# Local gauge origins in a Frost model of LiH: what changes the magnetisability?

## Partition

Atomic units: lengths in bohr, magnetisability $\xi$ in $e^2a_0^2/m_e$. Premises: fixed nuclei, non-relativistic Coulomb Hamiltonian, one closed-shell determinant of real orthonormal localised orbitals $\varphi_k=|k\rangle$ with occupations $n_k=2$.

A uniform field $B\mathbf e$ enters through $\mathbf p+\mathbf A$, with $\mathbf A=\tfrac12B\,\mathbf e\times(\mathbf r-\mathbf O)$. Define $\xi=-\partial^2E/\partial B^2$ at $B=0$, averaged over the directions $\mathbf e$.

IGLO (individual gauge for localised orbitals) and LORG (localised orbital/local origin) give each orbital its own origin $\mathbf R_k$. In the IGLO form,

$$\psi_k=e^{-iB\Lambda_k}\varphi_k,\qquad \Lambda_k=\tfrac12[\mathbf e\times(\mathbf R_k-\mathbf O)]\cdot\mathbf r,$$

$$(\mathbf p+\mathbf A)\psi_k=e^{-iB\Lambda_k}\left[\mathbf p+\tfrac12B\,\mathbf e\times(\mathbf r-\mathbf R_k)\right]\varphi_k .$$

Hence $\xi=\xi^d+\xi^p+\xi^c$:

- **Diamagnetic.** The diagonal kinetic energy contains $\tfrac18B^2|\mathbf e\times(\mathbf r-\mathbf R_k)|^2$. The direction average supplies $2/3$, so
$$\xi^d=-\tfrac16\sum_kn_k\langle k|(\mathbf r-\mathbf R_k)^2|k\rangle .$$
- **Local paramagnetic.** Admixtures $iBw_k$, orthogonal to the occupied orbitals, couple to $(\mathbf r-\mathbf R_k)\times\mathbf p$. Minimising over them cannot raise the energy: $\xi^p\ge0$.
- **Coupling.** Terms between different orbitals carry the phase differences $\Lambda_k-\Lambda_l$ and form $\xi^c$.

With centroids $\bar{\mathbf r}_k=\langle k|\mathbf r|k\rangle$,

$$\xi^d=-\tfrac13\Big[\Omega+\sum_k|\mathbf R_k-\bar{\mathbf r}_k|^2\Big],\qquad \Omega=\sum_k\left(\langle k|r^2|k\rangle-\bar r_k^2\right).\tag{1}$$

So centroid origins minimise $|\xi^d|$, leaving a third of the Boys spread $\Omega$.

## Frost model

Two normalised floating spherical Gaussians hold the four electrons: a core $g_1\propto e^{-ar^2}$ and a valence function $g_2\propto e^{-b|\mathbf r-d\mathbf e_z|^2}$. Assumed model parameters, independent of the field: $a$ = 2, $b$ = 0.16, $d$ = 3. The basis has no unoccupied function, so $\xi^p=0$.

With $c=a+b$, the overlap is $S=(2\sqrt{ab}/c)^{3/2}e^{-abd^2/c}$. The matrix elements (11, 12, 22) are:

- for $z$: $0,\ Sbd/c,\ d$;
- for $r^2$: $3/(4a),\ S[3/(2c)+b^2d^2/c^2],\ 3/(4b)+d^2$.

Rotating the orbitals conserves $\sum_k\langle k|r^2|k\rangle$, so the orbitals of least spread diagonalise $z$. Put $\sigma=S^2/(1-S^2)$, $\delta=d(a-b)/c$ and $\Omega_0=3/(4a)+3/(4b)$. The $2\times2$ eigenproblem gives the spread, the centroid separation $D$ and the orbital product:

$$\Omega=\Omega_0+\sigma\left(\Omega_0-\frac3c\right)-\sigma(1+\sigma)\delta^2,\qquad D^2=(1+\sigma)(d^2+\sigma\delta^2),\tag{2}$$

$$\rho=\varphi_1\varphi_2=\frac dD(1+\sigma)^{3/2}\left[g_1g_2-\frac Sc\left(ag_1^2+bg_2^2\right)\right].$$

**Coupling term.** Take origins on the axis, $\ell$ apart; centroids give $\ell=D$. A field along $z$ produces no phase difference. A field along $x$ gives $\Lambda_1-\Lambda_2=\ell y/2$.

Here $\int\rho\,y\,d^3r=0$ by symmetry. Also $\int\rho\,y^2d^3r=0$, because both parts of the bracket contribute $S/(2c)$. The $\psi_k$ therefore stay orthonormal through $B^2$, and nuclear attraction and Coulomb repulsion are unchanged to that order.

In the exchange energy $-2K_{12}$ the integrand gains the factor $\cos[B\ell(y-y')/2]$. Expanding, and weighting the perpendicular directions by $2/3$,

$$\xi^c=-\frac{\ell^2}{3}\iint\rho(\mathbf r)\rho(\mathbf r')\frac{(y-y')^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.\tag{3}$$

**Reference values of the model**, with centroid origins: $S$ = 0.0999, $D$ = 3.026, $\Omega_0$ = 5.062, $\Omega$ = 5.033, $\xi^d$ = −1.678, $\xi^c$ = −1.0 × 10⁻⁴.

## Question

Change one condition at a time, without reoptimising the Gaussians. What are the sign and size of $\Delta\xi$? Negative means more diamagnetic.

1. Move $\mathbf O$ from the electronic charge centre by $s$ = 1 bohr.
2. Move $\mathbf R_2$ off its centroid by $s$, along the axis and away from the core.
3. Multiply $b$ by $f$ = 0.8.
4. Multiply $a$ by $f$.
5. Stretch $d$ to 4 bohr.
6. Add a second molecule $L$ = 20 bohr away, taken as neither overlapping nor interacting with the first.

## Reasoning

1. All $\psi_k$ acquire the same phase, which is the gauge transformation accompanying the change of $\mathbf A$. No effect.
2. Equation (1) gives $-s^2/3$, negative for either direction of the shift.
3. The valence orbital swells. Ignoring overlap, $\xi\approx-\Omega_0/3$, so expect $-(1/f-1)/(4b)$.
4. Same argument and sign, smaller by the factor $b/a$.
5. $\Omega_0$ does not contain $d$, so the effect comes from overlap. Here $\Omega<\Omega_0$, and complete separation would change $\xi^d$ by $(\Omega-\Omega_0)/3$. Expect part of this negative amount.
6. Terms between the molecules vanish and each keeps its own origins. Thus $\xi$ doubles: it is size extensive.

## Calculation

Equations (1)–(3), with the origins following the centroids in changes 3–6:

| Change | Predicted $\Delta\xi$ | $\Delta\xi^d$ | $\Delta\xi^c$ | Calculated $\Delta\xi$ |
|---|---|---|---|---|
| 1. Global origin | 0 | 0 | 0 | 0 |
| 2. Local origin | −0.3333 | −0.3333 | −7.9 × 10⁻⁵ | −0.3334 |
| 3. Valence exponent | −0.3906 | −0.3912 | 9.8 × 10⁻⁵ | −0.3911 |
| 4. Core exponent | −0.0312 | −0.0286 | −1.5 × 10⁻⁴ | −0.0288 |
| 5. Stretch | between −0.00983 and 0 | −0.00650 | 3.2 × 10⁻⁵ | −0.00646 |
| 6. Second molecule | −1.678 | −1.678 | −1.0 × 10⁻⁴ | −1.678 |

- Changes 2 and 3 meet their predictions within one per cent. Change 2 shows that in this basis the total depends on the $\mathbf R_k$, although it is independent of $\mathbf O$.
- Change 4 falls short of its prediction: the wider core overlaps more, and $\Omega-\Omega_0$ becomes more negative.
- Change 5 lies in the predicted interval. In changes 2–5, $|\Delta\xi^c|$ is below a tenth of $|\Delta\xi^d|$.

**Contrast with a common origin.** Setting every $\mathbf R_k=\mathbf O$ gives $\xi^c=0$. At the charge centre, (1) yields $\xi=-(\Omega+D^2/2)/3$ = −3.20. Change 1 then adds $-2s^2/3$ = −0.667. Change 6, with $\mathbf O$ midway between the two charge centres, gives twice the single-molecule value plus $-L^2/3$ = −133. In the Frost basis a common origin thus loses both origin independence and size extensivity; orbital-centred origins keep both.

Local origins are compared with a common origin in the plot of $\xi$ against the axial displacement $s$ of one origin, for a single molecule with $a$ = 2, $b$ = 0.16 and $d$ = 3. With centroid origins $\xi$ stays at −1.678 wherever $\mathbf O$ lies, whereas the common-origin value is −3.20 at the charge centre and falls by $2s^2/3$ on either side. Moving $\mathbf R_2$ off its centroid ($s>0$ away from the core) lowers $\xi$ by about $s^2/3$, so the choice of the local origins still matters.

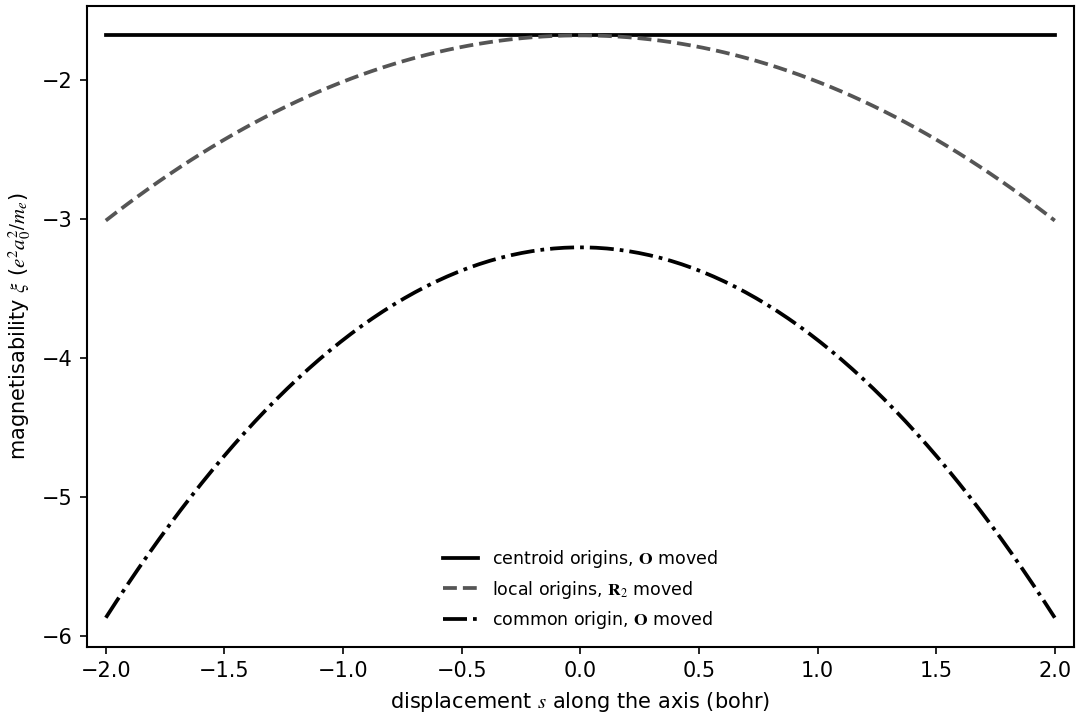

